# Lot-to-lot defect density and the variance floor of threshold shifts

Enlarging the gate averages out the random number of defects in a transistor, but it does not average out a defect density that differs from lot to lot. For a gamma-distributed density, this page derives the variance of the threshold shift, its large-area limit and the full shift distribution in a special case.

## Premises and conventions

The population consists of nMOS transistors with an HfO₂ gate dielectric. All have the same gate area $A$, and all are read at the same time after the same stress. A device is drawn by picking a lot at random and then a device at random from that lot.

1. **Lot density.** Each lot has an areal density $D$ of charged defects, uniform over its devices. Between lots, $D$ follows a gamma distribution with mean $\bar D$ and shape $a>0$. Different lots are independent.
2. **Defect count.** Given $D$, the number $n$ of charged defects in a device is Poisson distributed with mean $\Lambda = DA$. Devices of the same lot are independent once $D$ is given.
3. **Shift per defect.** Each charged defect raises the threshold voltage by an amount $X_i>0$. The $X_i$ are exponentially distributed with mean $h$, independent of each other and of $n$ and $D$.
4. **Additivity.** The threshold shift of the device is $V=\sum_{i=1}^{n}X_i$, with $V=0$ when $n=0$.
5. **Area scaling.** The mean shift per defect is $h=\kappa/A$, with $\kappa$ independent of area and lot.

We write $N=\bar D A$ for the population mean of $\Lambda$. Multiplying a gamma variable by a constant changes its mean but not its shape, so $\Lambda$ is gamma distributed with mean $N$ and the same shape $a$ for every gate area:

$$g(\Lambda)=\frac{1}{\Gamma(a)}\left(\frac{a}{N}\right)^{a}\Lambda^{a-1}e^{-a\Lambda/N},\qquad \Lambda>0 .$$

## Step 1: variance of the Poisson mean

The gamma integral gives the moments

$$E[\Lambda^k]=\left(\frac{N}{a}\right)^{k}\frac{\Gamma(a+k)}{\Gamma(a)} .$$

For $k=1$ this is $N$, and for $k=2$ it is $N^2(a+1)/a$. Therefore

$$\operatorname{Var}(\Lambda)=N^2\,\frac{a+1}{a}-N^2=\frac{N^2}{a}.$$

A small $a$ means a wide spread between lots. For $a\to\infty$ at fixed $N$ the variance of $\Lambda$ vanishes, and all lots share one density.

## Step 2: shift variance within one lot

Fix $\Lambda$. An exponential variable with mean $h$ has variance $h^2$, so for a given count

$$E[V\mid n]=nh,\qquad \operatorname{Var}(V\mid n)=nh^2 .$$

The Poisson count has mean and variance both equal to $\Lambda$. The law of total variance, applied to $n$, gives

$$\operatorname{Var}(V\mid\Lambda)=E[nh^2\mid\Lambda]+\operatorname{Var}(nh\mid\Lambda)=\Lambda h^2+\Lambda h^2=2\Lambda h^2 .$$

One half comes from the unequal sizes of the individual shifts, the other half from the fluctuating count. The mean within the lot is $E[V\mid\Lambda]=\Lambda h$.

## Step 3: shift variance over all lots

Now apply the same law to $\Lambda$:

$$\operatorname{Var}(V)=E[2\Lambda h^2]+\operatorname{Var}(\Lambda h).$$

With $E[\Lambda]=N$ and the variance from Step 1,

$$\boxed{\;E[V]=Nh,\qquad \operatorname{Var}(V)=2Nh^2+\frac{N^2h^2}{a}\;}$$

The first term is the average variance within a lot. The second is the variance of the lot means.

The second term is also the covariance of two different devices from the same lot. Given $D$, their shifts $V$ and $V'$ are independent, so their conditional covariance is zero. What remains is the covariance of their conditional means, which are both $\Lambda h$:

$$\operatorname{Cov}(V,V')=\operatorname{Var}(\Lambda h)=\frac{N^2h^2}{a}.$$

## Step 4: the large-area floor

Divide the variance by the squared mean $N^2h^2$. The relative spread $r=\sqrt{\operatorname{Var}(V)}/E[V]$ obeys

$$r^2=\frac{2}{N}+\frac1a=\frac{2}{\bar D A}+\frac1a .$$

As $A$ grows at fixed $\bar D$ and $a$, the first term tends to zero, and

$$\boxed{\;r\;\longrightarrow\;\frac{1}{\sqrt a}\;}$$

The mean shift $Nh=\bar D\kappa$ does not depend on area. The standard deviation in volts therefore has a floor as well, $\bar D\kappa/\sqrt a$.

Two consequences follow from the formula for $r^2$:

- Plotted against $1/A$, $r^2$ is a straight line with slope $2/\bar D$ and intercept $1/a$. The spreads at two gate areas thus determine both parameters.
- The two terms are equal at the crossover area $A^*=2a/\bar D$. Below it the variance within lots dominates, above it the variance between lots.

## Step 5: the shape of the distribution for large gates

The Laplace transform $\varphi(s)=E[e^{-sV}]$, with $s\ge0$, contains the whole distribution. We build it in three stages.

**One defect.** For an exponential shift, $E[e^{-sX}]=1/(1+hs)$. For $n$ independent shifts the transform is $(1+hs)^{-n}$.

**Poisson count.** For any $z$, the exponential series gives $E[z^n\mid\Lambda]=e^{-\Lambda(1-z)}$. Setting $z=1/(1+hs)$,

$$E[e^{-sV}\mid\Lambda]=e^{-\Lambda u},\qquad u=1-\frac{1}{1+hs}=\frac{hs}{1+hs}.$$

**Gamma density.** Averaging over $g(\Lambda)$ changes the decay rate in the gamma integral from $a/N$ to $a/N+u$, hence

$$\varphi(s)=\left(\frac{a/N}{a/N+u}\right)^{a}=\left[1+\frac{N}{a}\,\frac{hs}{1+hs}\right]^{-a}.$$

Now consider the normalised shift $Y=V/(Nh)$. Its transform at argument $t$ is $\varphi(t/(Nh))$. Since $hs=t/N$ there,

$$E[e^{-tY}]=\left[1+\frac{t/a}{1+t/N}\right]^{-a}\;\xrightarrow{N\to\infty}\;\left(1+\frac ta\right)^{-a}.$$

The limit is the transform of a gamma variable with mean 1 and shape $a$. By the continuity theorem for Laplace transforms, $Y$ converges in distribution to that variable, which is the distribution of $D/\bar D$. The shifts of large gates thus reproduce the distribution of the lot densities.

## Step 6: the case $a=1$

For shape 1 the lot density is itself exponentially distributed. The distribution of $V$ can then be written in closed form for every $N$.

First find the count distribution for general $a$ by averaging the Poisson probability over $g$:

$$P(n)=\int_0^\infty e^{-\Lambda}\frac{\Lambda^n}{n!}\,g(\Lambda)\,d\Lambda
=\frac{\Gamma(n+a)}{n!\,\Gamma(a)}\left(\frac{a}{a+N}\right)^{a}\left(\frac{N}{a+N}\right)^{n}.$$

This is a negative binomial distribution. At $a=1$ the ratio of gamma functions and factorial equals 1, leaving the geometric distribution

$$P(n)=\frac{q^n}{1+N},\qquad q=\frac{N}{1+N}.$$

A device has zero shift with probability $P(0)=1/(1+N)$. For $n\ge1$, the sum of $n$ independent exponential shifts has the density $v^{n-1}e^{-v/h}/[h^n(n-1)!]$. The density of $V$ at $v>0$ is therefore

$$p(v)=\sum_{n=1}^{\infty}\frac{q^n}{1+N}\,\frac{v^{n-1}e^{-v/h}}{h^n(n-1)!}
=\frac{q}{h(1+N)}\,e^{-v/h}\sum_{m=0}^{\infty}\frac{(qv/h)^m}{m!},$$

with $m=n-1$. The series equals $e^{qv/h}$. Since $1-q=1/(1+N)$,

$$p(v)=\frac{N}{1+N}\cdot\frac{1}{h(1+N)}\,e^{-v/[h(1+N)]}.$$

The first factor is the probability of a nonzero shift. Dividing by it gives the density conditional on $V>0$:

$$\boxed{\;p(v\mid V>0)=\frac{1}{h(1+N)}\,e^{-v/[h(1+N)]}\;}$$

For $a=1$ the nonzero shifts are exactly exponential, with mean $h(1+N)$.

The moments agree with Step 3. The mean is $\frac{N}{1+N}\,h(1+N)=Nh$. The second moment is $\frac{N}{1+N}\,2h^2(1+N)^2=2N(1+N)h^2$. Subtracting $N^2h^2$ leaves $2Nh^2+N^2h^2$, the general variance at $a=1$.

## Step 7: averaging over several lots

Suppose $k$ lots are sampled, with $m$ devices from each. The average of one lot's $m$ shifts has the variance

$$\frac1m\operatorname{Var}(V)+\frac{m-1}{m}\operatorname{Cov}(V,V')=\frac{2Nh^2}{m}+\frac{N^2h^2}{a}.$$

The lots are independent, so the grand mean $\bar V$ of all $km$ devices has

$$\operatorname{Var}(\bar V)=\frac1k\left(\frac{2Nh^2}{m}+\frac{N^2h^2}{a}\right).$$

More devices per lot reduce the first term. The second term falls with the number of lots and is independent of $m$.

## Numerical illustration: HfO₂ nMOS from several lots

Take a model HfO₂ nMOS population with an assumed mean density of charged defects $\bar D=$ 5 × 10¹¹ cm⁻², an assumed shape $a=$ 20 and an assumed shift constant $\kappa=$ 6 V nm². The results belong to this model.

The mean shift is $\bar D\kappa=$ 30 mV at every gate area. Three gate areas give:

| $A$ (nm²) | $N$ | $h$ (mV) | $\sqrt{2/N}$, one common density | $r$, all lots |
|---|---|---|---|---|
| 3000 | 15 | 2 | 0.365 | 0.428 |
| 30000 | 150 | 0.200 | 0.115 | 0.252 |
| 300000 | 1500 | 0.0200 | 0.0365 | 0.227 |

The floor is $1/\sqrt a=$ 0.224, and the crossover area is $A^*=$ 8000 nm². The smallest gate lies below the crossover, so the variance within lots dominates there. The other two lie above it. From the smallest to the largest gate, $\sqrt{2/N}$ falls by a factor of 10, while $r$ falls by a factor of 1.89.

How far can a larger gate reduce the relative spread when the defect density differs between lots? The plot shows $r$ for all lots and $\sqrt{2/N}$ for one common density against the gate area, with $\bar D=$ 5 × 10¹¹ cm⁻² and $a=$ 20 held fixed. Well below $A^*$ the two curves lie close together; above it $r$ levels off towards the floor $1/\sqrt a$, while the curve for one common density keeps falling.

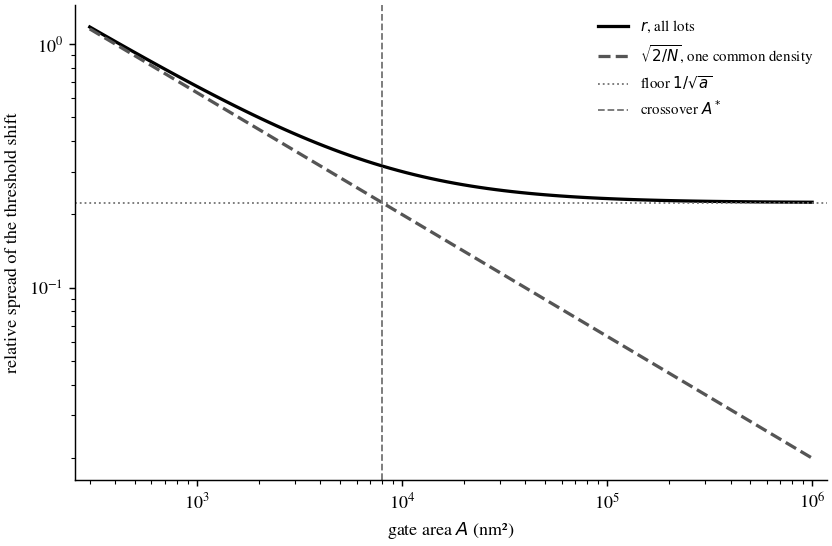

Now sample 5 lots with 40 devices each at the smallest gate area. The standard deviation of the grand mean is 3.10 mV. Treating all these devices as independent would give $\sqrt{\operatorname{Var}(V)/(km)}=$ 0.908 mV, too small by a factor of 3.41, because devices from one lot share its defect density.